## Long-channel transit frequency

An n-channel MOSFET has channel length $L$, measured between the source and drain junctions, width $W$, and gate-oxide capacitance per area $C_{ox}$. The coordinate $x$ runs from the source ($x=0$) to the drain ($x=L$). The channel potential relative to the source is $V(x)$, and terminal currents count as positive when they enter the device. The bulk is tied to the source. The derivation uses these premises:

- The gradual-channel approximation holds and the channel is in strong inversion.
- The current is drift with a constant mobility $\mu$.
- The depletion charge per area is uniform and independent of bias, so the threshold voltage $V_T$ is a constant.
- In saturation the inversion charge vanishes at $x=L$, and $L$ does not change with drain voltage.

Define the local overdrive

$$u(x)=V_{GS}-V_T-V(x).$$

The inversion charge per area is then $-C_{ox}u(x)$. The end values are $u_S=V_{GS}-V_T$ at the source and $u_D=V_{GD}-V_T$ at the drain. Saturation means $V_{DS}\ge V_{GS}-V_T$, and by the last premise $u_D$ is then replaced by zero.

### Problem 1: Current, channel profile and transconductance

Find the steady drain current $I_D$, the profile $u(x)$ in saturation, and the transconductance $g_m=\partial I_D/\partial V_{GS}$ at fixed $V_{DS}$.

**Solution.** Electrons drift from source to drain, so the conventional current flows through the channel from drain to source. Its value is the charge per length times the drift speed:

$$I_D=WC_{ox}u\,\mu\frac{dV}{dx}=-\mu WC_{ox}\,u\frac{du}{dx}.$$

The second form follows from $dV=-du$. In steady state $I_D$ is the same at every $x$. Integration from the source to $x$ gives

$$I_D\,x=\frac{\mu WC_{ox}}{2}\left[u_S^2-u(x)^2\right].$$

At $x=L$ this becomes

$$I_D=\frac{\mu WC_{ox}}{2L}\left(u_S^2-u_D^2\right).$$

In saturation $u_D=0$. The current is

$$I_D=\frac{\mu WC_{ox}}{2L}(V_{GS}-V_T)^2. \tag{1}$$

Dividing the integrated equation at $x$ by its value at $L$ yields $1-u^2/u_S^2=x/L$, and therefore

$$u(x)=(V_{GS}-V_T)\sqrt{1-x/L}. \tag{2}$$

The derivative of (1) with respect to $V_{GS}$ is

$$g_m=\frac{\mu WC_{ox}}{L}(V_{GS}-V_T). \tag{3}$$

### Problem 2: Gate charge and intrinsic capacitances

The gate charge balances the inversion charge and the constant depletion and fixed charges. Find the gate charge $Q_G$ for any $u_D\ge0$. From it obtain $C_{gs}=-\partial Q_G/\partial V_S$ and $C_{gd}=-\partial Q_G/\partial V_D$ in saturation, where each derivative holds the other terminal voltages fixed.

**Solution.** Let $Q_0$ collect the charges that do not depend on bias. Then

$$Q_G=Q_0+WC_{ox}\int_0^L u\,dx.$$

The current equation supplies $dx=-(\mu WC_{ox}/I_D)\,u\,du$. The same substitution applied to $L=\int_0^L dx$ removes the prefactor:

$$Q_G-Q_0=WLC_{ox}\,\frac{\int_{u_D}^{u_S}u^2\,du}{\int_{u_D}^{u_S}u\,du}
=\frac23WLC_{ox}\,\frac{u_S^2+u_Su_D+u_D^2}{u_S+u_D}.$$

The source voltage enters through $u_S$ and the drain voltage through $u_D$, each with derivative $-1$. Hence $C_{gs}=\partial Q_G/\partial u_S$ and $C_{gd}=\partial Q_G/\partial u_D$:

$$C_{gs}=\frac23WLC_{ox}\frac{u_S^2+2u_Su_D}{(u_S+u_D)^2},\qquad
C_{gd}=\frac23WLC_{ox}\frac{u_D^2+2u_Su_D}{(u_S+u_D)^2}.$$

As $u_D\to0$, these tend to

$$C_{gs}=\frac23WLC_{ox},\qquad C_{gd}=0. \tag{4}$$

Deeper in saturation $u_D$ remains replaced by zero. The gate charge is then $Q_0+\frac23WLC_{ox}(V_{GS}-V_T)$, which does not contain $V_D$, so (4) holds throughout saturation. The bulk voltage does not enter $Q_G$ either, since the depletion charge is constant. The entire intrinsic gate capacitance is therefore $C_{gs}$.

The factor $2/3$ is the mean of $\sqrt{1-x/L}$ over the channel: the inversion charge falls from its full value at the source to zero at the drain.

### Problem 3: Dynamic drain current and current gain

A small voltage $\hat v e^{j\omega t}$ is added to the gate bias in saturation. Source, bulk and drain stay at constant voltage, so the output is short-circuited for the signal. The phasors of the gate and drain currents are $\hat\imath_g$ and $\hat\imath_d$, and the current gain is $h_{21}=\hat\imath_d/\hat\imath_g$. With $f=\omega/2\pi$, define the transit frequency by

$$f_T=\lim_{f\to0} f\,|h_{21}(f)|.$$

This is the frequency at which the low-frequency asymptote $|h_{21}|=f_T/f$ reaches one. Express $f_T$ through $g_m$ and $C_{gs}$.

**Solution.** Let $i(x,t)$ be the channel current flowing toward the source and $q(x,t)=-WC_{ox}u(x,t)$ the channel charge per length. The current in the $+x$ direction is $-i$, so charge conservation reads

$$\frac{\partial i}{\partial x}=\frac{\partial q}{\partial t}.$$

Integrate from $x$ to $L$, where $i=i_D$:

$$i(x,t)=i_D(t)-\int_x^L\frac{\partial q}{\partial t}\,dx'.$$

Now average over the channel. Exchanging the order of the double integral gives each charge element at $x'$ the weight $x'$, the length of channel on its source side. The result is

$$i_D=\frac1L\int_0^L i\,dx+\frac{dQ_D}{dt},\qquad Q_D=\int_0^L\frac xL\,q\,dx.$$

With $i=-\mu WC_{ox}\,u\,\partial u/\partial x$ and $u(L,t)=0$, the first term equals $\mu WC_{ox}u_S(t)^2/(2L)$ for any profile between the ends. It is the steady-state law (1) taken at the instantaneous gate voltage, and its linear response is $g_m\hat v$.

The second term needs the signal part $\hat u(x)$ of the overdrive. Conservation and the drift law combine to

$$\frac{\partial u}{\partial t}=\frac{\mu}{2}\frac{\partial^2u^2}{\partial x^2}.$$

Write $u_0(x)$ for the steady profile (2) and $p=u_0\hat u$. Linearisation gives

$$\frac{d^2p}{dx^2}=\frac{j\omega}{\mu u_0}\,p,\qquad p(0)=(V_{GS}-V_T)\hat v,\quad p(L)=0.$$

The coefficient $1/u_0$ grows as $(1-x/L)^{-1/2}$ toward the drain and is integrable. Since $\omega$ enters as a factor, successive integration gives $p$ as a power series in $\omega$ for small $\omega$. Its leading term is linear in $x$, so

$$p=(V_{GS}-V_T)\hat v\,(1-x/L)+O(\omega),\qquad \hat u=\hat v\sqrt{1-x/L}+O(\omega).$$

The charge integrals follow from

$$\int_0^1\sqrt{1-\xi}\,d\xi=\frac23,\qquad \int_0^1\xi\sqrt{1-\xi}\,d\xi=\frac4{15}.$$

With $C_m=\frac4{15}WLC_{ox}$, the current phasors are

$$\hat\imath_g=j\omega C_{gs}\hat v+O(\omega^2),\qquad
\hat\imath_d=(g_m-j\omega C_m)\hat v+O(\omega^2).$$

The minus sign arises because a higher gate voltage makes $Q_D$ more negative. The gain is thus

$$h_{21}=\frac{g_m-j\omega C_m+O(\omega^2)}{j\omega C_{gs}+O(\omega^2)}.$$

After multiplication by $f=\omega/2\pi$, the terms with $C_m$ and the higher orders vanish in the limit:

$$f_T=\frac{g_m}{2\pi C_{gs}}. \tag{5}$$

The drain charge therefore changes the phase and magnitude of the gain at finite frequency, but it does not enter $f_T$ as defined here.

### Problem 4: Transit frequency and transit time

Express $f_T$ through $\mu$, $L$ and the gate overdrive. Then compute the time $\tau$ that an electron needs to drift through the channel, and relate it to $f_T$.

**Solution.** Insert (3) and (4) into (5):

$$f_T=\frac1{2\pi}\,\frac{\mu WC_{ox}(V_{GS}-V_T)/L}{\frac23WLC_{ox}}
=\frac{3\mu(V_{GS}-V_T)}{4\pi L^2}. \tag{6}$$

Both $W$ and $C_{ox}$ cancel, because transconductance and gate capacitance are proportional to each of them. One factor $1/L$ comes from the transconductance and the other from the capacitance.

The drift speed follows from (2):

$$v(x)=\mu\frac{dV}{dx}=\frac{\mu(V_{GS}-V_T)}{2L\sqrt{1-x/L}}.$$

The transit time is the integral of $1/v$:

$$\tau=\int_0^L\frac{dx}{v}=\frac{2L}{\mu(V_{GS}-V_T)}\int_0^L\sqrt{1-x/L}\,dx
=\frac{4L^2}{3\mu(V_{GS}-V_T)}.$$

Comparison with (6) yields

$$f_T=\frac1{\pi\tau},\qquad 2\pi f_T=\frac2\tau.$$

The factor 2 has a direct origin in the charge-control relation. Let $Q=\frac23WLC_{ox}(V_{GS}-V_T)$ be the magnitude of the inversion charge. In steady state $I_D=Q/\tau$. Since $Q$ is linear and $I_D$ quadratic in the overdrive, $I_D\propto Q^2$. The small-signal ratio is then

$$\frac{g_m}{C_{gs}}=\frac{dI_D}{dQ}=\frac{2I_D}{Q}=\frac2\tau.$$

An increase in gate voltage adds charge and also shortens the transit time of the charge already present. Each effect contributes $1/\tau$.

### Problem 5: Overlap capacitance

The gate overlaps the source and drain regions. The overlaps add bias-independent capacitances $C_{ov,s}$ and $C_{ov,d}$, with sum $C_{ov}$. Find the transit frequency $f_T'$ of the complete device. Then evaluate it for two overlaps of length $\ell$ that have the same capacitance per area $C_{ox}$ as the channel, without fringing fields.

**Solution.** Source and drain are both at signal ground, so both overlap capacitors carry the full gate signal. The gate current becomes

$$\hat\imath_g=j\omega(C_{gs}+C_{ov})\hat v+O(\omega^2).$$

The drain-side capacitor also passes current out of the drain terminal:

$$\hat\imath_d=\left[g_m-j\omega(C_m+C_{ov,d})\right]\hat v+O(\omega^2).$$

The added term in the drain current vanishes in the limit that defines the transit frequency, while the added gate capacitance remains. Hence

$$f_T'=\frac{g_m}{2\pi(C_{gs}+C_{ov})}=f_T\,\frac{C_{gs}}{C_{gs}+C_{ov}}. \tag{7}$$

For the two plate-like overlaps, $C_{ov}=2W\ell C_{ox}$. With $C_{gs}=\frac23WLC_{ox}$ the ratio is $C_{ov}/C_{gs}=3\ell/L$, and (7) becomes

$$f_T'=\frac{3\mu(V_{GS}-V_T)}{4\pi L(L+3\ell)}. \tag{8}$$

The dependence on channel length is measured by the logarithmic slope at fixed $\ell$ and overdrive:

$$-\frac{d\ln f_T'}{d\ln L}=1+\frac{L}{L+3\ell}.$$

The slope tends to 2 for $L\gg3\ell$ and to 1 for $L\ll3\ell$. In the second limit the gate capacitance is set by the overlaps, and shortening the channel then raises $f_T'$ through the transconductance.

### Problem 6: A 4H-SiC MOSFET

A model n-channel 4H-SiC MOSFET has a given channel length of 2 µm, a given width of 100 µm and a given channel mobility of 20 cm²/(V s). It is biased at $V_{GS}$ = 15 V and $V_{DS}$ = 12 V. The assumed model parameters are a threshold voltage of 5 V, an oxide capacitance of 70 nF/cm², and an overlap length of 0.2 µm on each side. The premises of Problems 1 to 5 apply.

(a) Find the transit frequency without and with overlap.

(b) A circuit requires $f_T'$ = 2 GHz. Find the channel length that meets this target at the same overdrive, mobility and overlap length.

(c) Decide whether a higher gate voltage can meet the target at the original channel length and drain voltage while the device stays in saturation.

**Solution.** (a) The overdrive is $V_{GS}-V_T$ = 10 V. It is smaller than $V_{DS}$, so the device is in saturation. Equations (1), (3), (4) and (6) to (8) give the following values.

| Quantity | Value |
|---|---|
| Drain current $I_D$ | 3.50 mA |
| Transconductance $g_m$ | 0.700 mA/V |
| Intrinsic capacitance $C_{gs}$ | 93.3 fF |
| Total overlap capacitance $C_{ov}$ | 28 fF |
| Transit time $\tau$ | 267 ps |
| Intrinsic transit frequency $f_T$ | 1.19 GHz |
| Factor $C_{gs}/(C_{gs}+C_{ov})$ | 0.769 |
| Transit frequency with overlap $f_T'$ | 0.918 GHz |

The current, transconductance and capacitances depend on the width and the assumed oxide capacitance. Both cancel in the two transit frequencies, which retain the assumed threshold voltage and, for $f_T'$, the assumed overlap length.

(b) Set (8) equal to the target $f_0$ and define

$$K=\frac{3\mu(V_{GS}-V_T)}{4\pi f_0}.$$

The length satisfies $L^2+3\ell L-K=0$. Its positive root is

$$L=\frac{-3\ell+\sqrt{9\ell^2+4K}}2.$$

The numerical result is $L$ = 1.27 µm. Had the overlap been omitted, the condition $L^2=K$ would have given 1.55 µm. At that longer channel, (8) yields 1.44 GHz, which misses the target.

The plot below shows both transit frequencies against channel length, at an overdrive of 10 V, a mobility of 20 cm²/(V s) and, for $f_T'$, an overlap length of 0.2 µm on each side. The curve with overlap lies below the intrinsic one throughout, so it reaches the target only at a shorter channel. At the length where $f_T$ meets the target, $f_T'$ is still well below it.

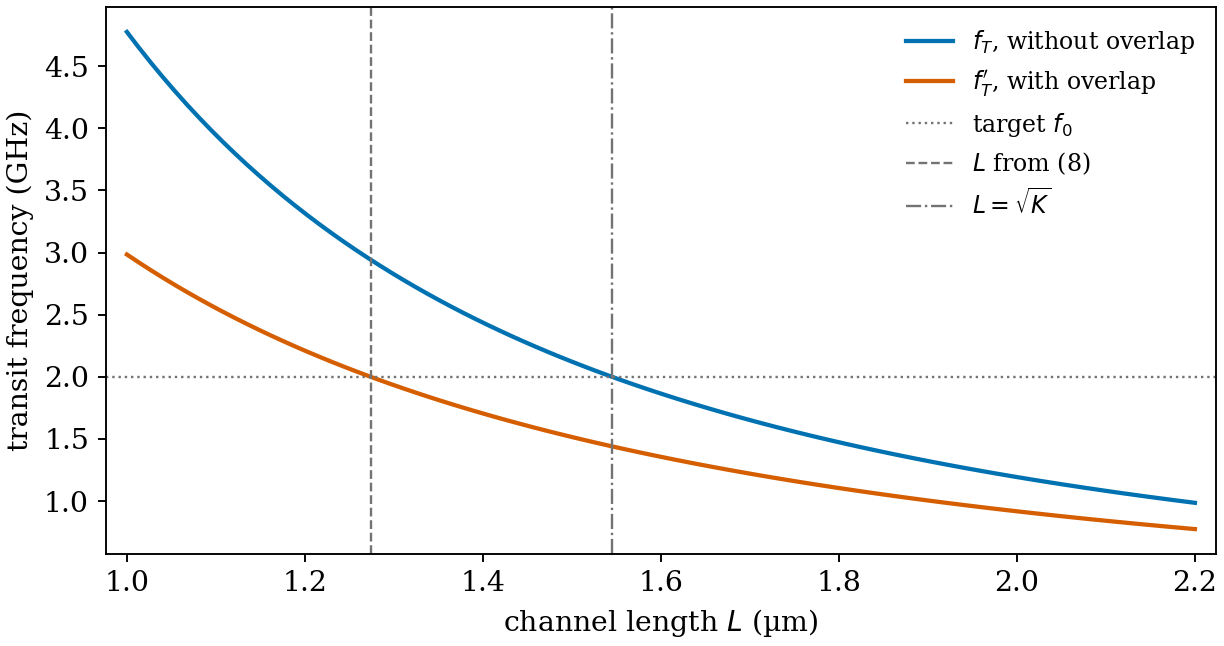

(c) At fixed length, (8) is proportional to the overdrive. Solving it for the overdrive gives

$$V_{GS}-V_T=\frac{4\pi f_0L(L+3\ell)}{3\mu},$$

which amounts to 21.8 V. Saturation requires an overdrive no larger than $V_{DS}$, and the required value exceeds the 12 V at the drain. A higher gate voltage therefore cannot meet the target under the stated conditions. In this model the shorter channel found in (b) does so at the original gate and drain voltages.